# Appendix: Threshold law for the electron-impact dissociation rate

## A.1 Statement and conventions

A remote plasma source for chamber cleaning supplies fluorine atoms. In the model treated here they come from F₂ by electron impact through a repulsive state,

$$
\mathrm{e}+\mathrm{F_2}\;\rightarrow\;\mathrm{e}+\mathrm{F_2^*}\;\rightarrow\;\mathrm{e}+\mathrm{F}+\mathrm{F}.
$$

Every excitation to the repulsive state is taken to end in two separate atoms. The rate coefficient $k_d$ is defined by the number of dissociation events per unit volume and time, $k_d\,n_e\,n_{\mathrm{F_2}}$, where $n_e$ and $n_{\mathrm{F_2}}$ are number densities. Each event removes one molecule and creates two atoms, so this channel produces atoms at the rate $2k_d\,n_e\,n_{\mathrm{F_2}}$.

The symbol $e$ denotes the elementary charge, and the exponential function is written $\exp$. The quantities $E$, $E_d$ and $T_e$ are in volts, so that their numerical values equal the corresponding energies in electronvolts:

- an electron of speed $v$ has kinetic energy $m_ev^2/2=eE$;
- the threshold energy is $eE_d$, with $E_d>0$;
- the thermal energy, Boltzmann's constant times the electron temperature, is $eT_e$.

Two abbreviations are used throughout:

$$
a=\frac{E_d}{T_e},\qquad \bar v=\sqrt{\frac{8eT_e}{\pi m_e}} .
$$

The line-of-centres cross section is

$$
\sigma(E)=\begin{cases}0, & E<E_d,\\[2pt] s_0\left(1-\dfrac{E_d}{E}\right), & E\ge E_d,\end{cases}
\tag{A1}
$$

where $s_0$ is its limit at high energy. For electrons with a Maxwellian distribution and molecules at rest, the result to be derived is

$$
\boxed{\,k_d=s_0\sqrt{\frac{8eT_e}{\pi m_e}}\;\exp\!\left(-\frac{E_d}{T_e}\right)\,}
\tag{A2}
$$

A step cross section, equal to zero below $E_d$ and to $s_0$ from $E_d$ upwards, gives instead

$$
k_{\mathrm{step}}=k_d\left(1+\frac{E_d}{T_e}\right).
\tag{A3}
$$

The first derivation integrates the cross section over the distribution of electron energies. The second counts arrivals on the surface of a sphere and separates the motion at each point of the surface into a normal and a transverse part.

## A.2 First derivation: integral over the electron energy

**The rate as an average.** A molecule at rest with cross section $\sigma$ intercepts, per unit time, the electrons of speed $v$ contained in a volume $\sigma v$. With the speed distribution $F(v)$ normalised to one,

$$
k=\int_0^\infty \sigma\,v\,F(v)\,dv .
\tag{A4}
$$

The Maxwellian speed distribution is

$$
F(v)=4\pi\left(\frac{m_e}{2\pi eT_e}\right)^{3/2}v^2\exp\!\left(-\frac{m_ev^2}{2eT_e}\right).
$$

**Change of variable.** Let $x=E/T_e=m_ev^2/(2eT_e)$. Then

$$
v=\sqrt{\frac{2eT_e}{m_e}}\;x^{1/2},\qquad
dv=\sqrt{\frac{2eT_e}{m_e}}\;\frac{dx}{2x^{1/2}} .
$$

In the product $F\,dv$ the three powers of $\sqrt{2eT_e/m_e}$ cancel the prefactor of the distribution except for $\pi^{-3/2}$:

$$
F(v)\,dv=\frac{4\pi}{\pi^{3/2}}\,x\exp(-x)\,\frac{dx}{2x^{1/2}}
=\frac{2}{\sqrt\pi}\,x^{1/2}\exp(-x)\,dx .
$$

Multiplication by $v$ gives

$$
v\,F(v)\,dv=\frac{2}{\sqrt\pi}\sqrt{\frac{2eT_e}{m_e}}\;x\exp(-x)\,dx
=\bar v\,x\exp(-x)\,dx ,
$$

because $(2/\sqrt\pi)\sqrt2=\sqrt{8/\pi}$. Equation (A4) becomes

$$
k=\bar v\int_0^\infty \sigma(xT_e)\;x\exp(-x)\,dx .
\tag{A5}
$$

**Line-of-centres cross section.** In the variable $x$ the threshold lies at $x=a$, and above it $\sigma=s_0(1-a/x)$. The factor $x$ in (A5) removes the denominator:

$$
k_d=s_0\bar v\int_a^\infty (x-a)\exp(-x)\,dx .
$$

With $t=x-a$,

$$
\int_a^\infty (x-a)\exp(-x)\,dx=\exp(-a)\int_0^\infty t\exp(-t)\,dt=\exp(-a).
$$

Therefore $k_d=s_0\bar v\exp(-a)$, which is (A2).

**Step cross section.** Now $\sigma=s_0$ for $x\ge a$, and the same substitution gives

$$
\int_a^\infty x\exp(-x)\,dx=\exp(-a)\int_0^\infty (t+a)\exp(-t)\,dt=(1+a)\exp(-a).
$$

Hence $k_{\mathrm{step}}=s_0\bar v(1+a)\exp(-a)$. Division by $k_d$ gives the factor $1+a$ of (A3).

## A.3 Second derivation: arrivals on a sphere

**A target with the required cross section.** Consider a fixed sphere of radius $d$ with $\pi d^2=s_0$. Electrons are points that move in straight lines until they touch it. A contact counts as a dissociation event if the kinetic energy of the motion along the line from the point of contact to the centre is at least $eE_d$.

An electron with impact parameter $b\le d$ meets the surface at an angle $\theta$ to this line, where $\sin\theta=b/d$. The energy of its normal motion, in volts, is

$$
E\cos^2\theta=E\left(1-\frac{b^2}{d^2}\right).
$$

For $E\ge E_d$ the condition $E\cos^2\theta\ge E_d$ is equivalent to

$$
b^2\le d^2\left(1-\frac{E_d}{E}\right).
$$

The impact parameters that meet it fill a disc of area $\pi d^2(1-E_d/E)=s_0(1-E_d/E)$. For $E<E_d$ no impact parameter meets it. The sphere therefore has the cross section (A1).

Two targets with the same $\sigma(E)$ intercept the same number of electrons from each group of given velocity. Summed over all groups, their event rates are equal. The rate coefficient of the sphere is thus the rate coefficient for (A1), whatever mechanism produces that cross section.

**Arrivals on a surface element.** Take a small element $dA$ of the sphere, and let $u>0$ be the velocity component directed inwards along the normal. The electrons of inward component $u$ that reach $dA$ during a time $dt$ come from a slanted cylinder of volume $u\,dA\,dt$. The sphere is convex, so their straight paths to the element lie outside it, and these electrons carry the undisturbed Maxwellian distribution. The distribution of one velocity component is

$$
g(u)=\sqrt{\frac{m_e}{2\pi eT_e}}\,\exp\!\left(-\frac{m_eu^2}{2eT_e}\right),
\qquad -\infty<u<\infty .
$$

Per unit area, unit time and unit electron density, the arrivals with inward component between $u$ and $u+du$ number $u\,g(u)\,du$.

**Counting the dissociating arrivals.** The smallest sufficient component $u_d$ satisfies $m_eu_d^2/2=eE_d$. The transverse velocity has no part in the condition, so integration over it gives one. Since

$$
u\exp\!\left(-\frac{m_eu^2}{2eT_e}\right)
=-\frac{eT_e}{m_e}\,\frac{d}{du}\exp\!\left(-\frac{m_eu^2}{2eT_e}\right),
$$

the integral is elementary:

$$
\int_{u_d}^\infty u\,g(u)\,du
=\sqrt{\frac{m_e}{2\pi eT_e}}\;\frac{eT_e}{m_e}\exp(-a)
=\sqrt{\frac{eT_e}{2\pi m_e}}\;\exp(-a).
\tag{A6}
$$

The Maxwellian is isotropic, so every element of the sphere receives the same number per unit area. The total area is $4\pi d^2=4s_0$, and

$$
k_d=4s_0\sqrt{\frac{eT_e}{2\pi m_e}}\;\exp(-a)
=s_0\sqrt{\frac{8eT_e}{\pi m_e}}\;\exp(-a).
$$

This is (A2) again. The exponential is now the fraction of arrivals whose normal motion carries enough energy, and $s_0\bar v$ is the rate coefficient for all arrivals.

**Step cross section.** Let every contact with total energy of at least $eE_d$ count. The cross section of the sphere is then $s_0$ from the threshold upwards. Two scaled energies describe an arrival:

$$
p=\frac{m_eu^2}{2eT_e},\qquad q=\frac{m_ew^2}{2eT_e},
$$

where $w$ is the magnitude of the transverse velocity. Among the arrivals, $u$ has a density proportional to $u\,g(u)$. Because $u\,du$ is proportional to $dp$, the normalised density of $p$ is $\exp(-p)$. The transverse velocity has two Gaussian components, and its magnitude has a density proportional to $w\exp(-q)$. Because $w\,dw$ is proportional to $dq$, the normalised density of $q$ is $\exp(-q)$. The Maxwellian factorises into its components, so $p$ and $q$ are independent.

The fraction of arrivals with $p+q<a$ is

$$
\int_0^a \exp(-p)\left[1-\exp(-(a-p))\right]dp
=1-\exp(-a)-a\exp(-a).
$$

The remaining fraction, $(1+a)\exp(-a)$, reaches the threshold with its total energy. Multiplication by $s_0\bar v$ gives $k_{\mathrm{step}}=s_0\bar v(1+a)\exp(-a)$, in agreement with (A3).

This count also gives the factor $1+a$ a meaning. Of the arrivals whose total energy suffices, the fraction $1/(1+a)$ has sufficient energy in the normal motion alone.

## A.4 What each route assumes

**Premises of both routes.**

1. The electrons have a Maxwellian distribution at the single temperature $T_e$, including the energies above the threshold.
2. The molecules are at rest and remain fixed during the collision. The relative speed is then the electron speed, and the mass in the result is $m_e$.
3. The cross section has the stated form at every energy that contributes to the integral, with constant $s_0$ and one threshold $E_d$.
4. Each excitation counted by the cross section dissociates one molecule.

**Premises of the energy integral.** This route needs the distribution of speeds and a cross section that depends on speed alone. The directions of the velocities do not enter (A4). A distribution with preferred directions but the same $F(v)$ therefore gives the same $k_d$. No picture of the collision is needed, and (A5) applies to any other cross section $\sigma(E)$ for which the integral converges.

**Premises of the surface count.** This route uses the distribution of velocity components: its isotropy makes all surface elements equivalent, and its factorisation separates normal from transverse motion. It also uses straight paths up to contact and a convex target. These geometrical premises describe the auxiliary sphere. The resulting rate coefficient carries over to the molecule through the equality of the cross sections, so the molecule itself need not be a sphere.

The routes share the physical premises 1 to 4 and differ in the mathematics. The first never resolves a velocity into components, and the second obtains both rate coefficients without integrating a cross section over energy.

## A.5 Consequences and a model evaluation

**Sensitivity to temperature.** At constant $s_0$ and $E_d$, the logarithm of (A2) contains $\tfrac12\ln T_e-E_d/T_e$. Hence

$$
\frac{d\ln k_d}{d\ln T_e}=\frac12+a .
$$

For the step cross section the term $\ln(1+a)$ is added. Its derivative with respect to $\ln T_e$ is $-a/(1+a)$, so

$$
\frac{d\ln k_{\mathrm{step}}}{d\ln T_e}=\frac12+a-\frac{a}{1+a}=\frac12+\frac{a^2}{1+a}.
$$

Both slopes are positive, and the line-of-centres law has the steeper one. As $a\to0$, both rate coefficients approach $s_0\bar v$.

**Passage through the source.** Let a parcel of gas spend a time $\tau$ in a plasma of constant $n_e$ and $T_e$. If dissociation by this channel is the sole process that changes the number $N$ of F₂ molecules in the parcel, then $dN/dt=-n_ek_dN$. The intact fraction at the exit is

$$
\frac{N(\tau)}{N(0)}=\exp(-n_ek_d\tau).
$$

**Numbers.** The model has an assumed threshold energy of 2 eV for the repulsive state and an assumed high-energy cross section $s_0$ of 10⁻¹⁶ cm². The assumed electron density is 10¹¹ cm⁻³, and the assumed time in the plasma is 10 ms. The table follows from (A2), (A3) and the intact fraction for line-of-centres dissociation.

| $T_e$ (V) | $k_d$ (cm³/s) | $k_{\mathrm{step}}$ (cm³/s) | $k_{\mathrm{step}}/k_d$ | Intact fraction |
|---|---|---|---|---|
| 1 | 9.06 × 10⁻¹⁰ | 2.72 × 10⁻⁹ | 3 | 0.404 |
| 2 | 3.48 × 10⁻⁹ | 6.96 × 10⁻⁹ | 2 | 0.0308 |
| 4 | 8.12 × 10⁻⁹ | 1.22 × 10⁻⁸ | 1.50 | 2.98 × 10⁻⁴ |

These values belong to the model with its assumed parameters. The ratio $k_{\mathrm{step}}/k_d$ is largest in the first row, where $T_e$ is lowest, because the factor $1+E_d/T_e$ decreases as $T_e$ rises.

The plot below shows both rate coefficients against $T_e$, together with their common limit $s_0\bar v$, for $E_d$ = 2 V and $s_0$ = 10⁻¹⁶ cm². Towards low $T_e$ both fall far below this limit, $k_d$ more steeply than $k_{\mathrm{step}}$. Towards high $T_e$ the three curves draw together.

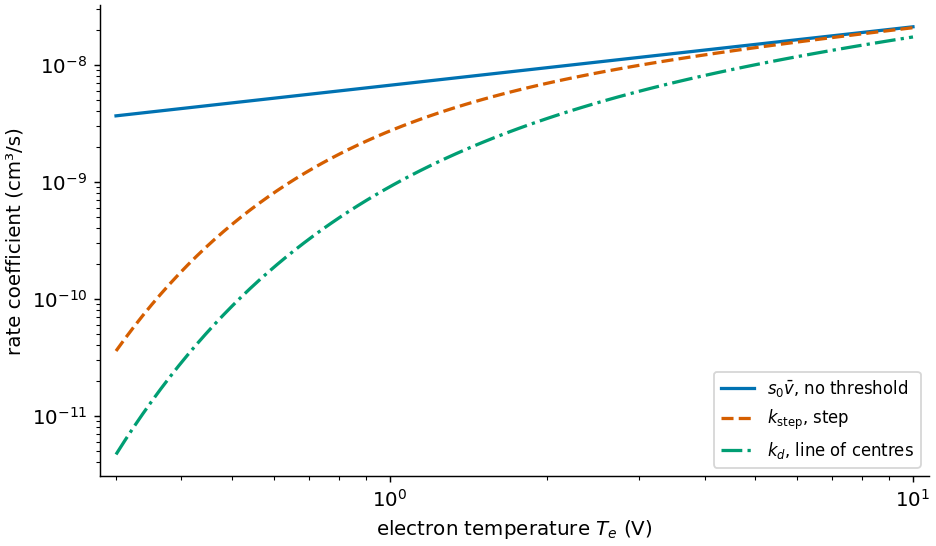

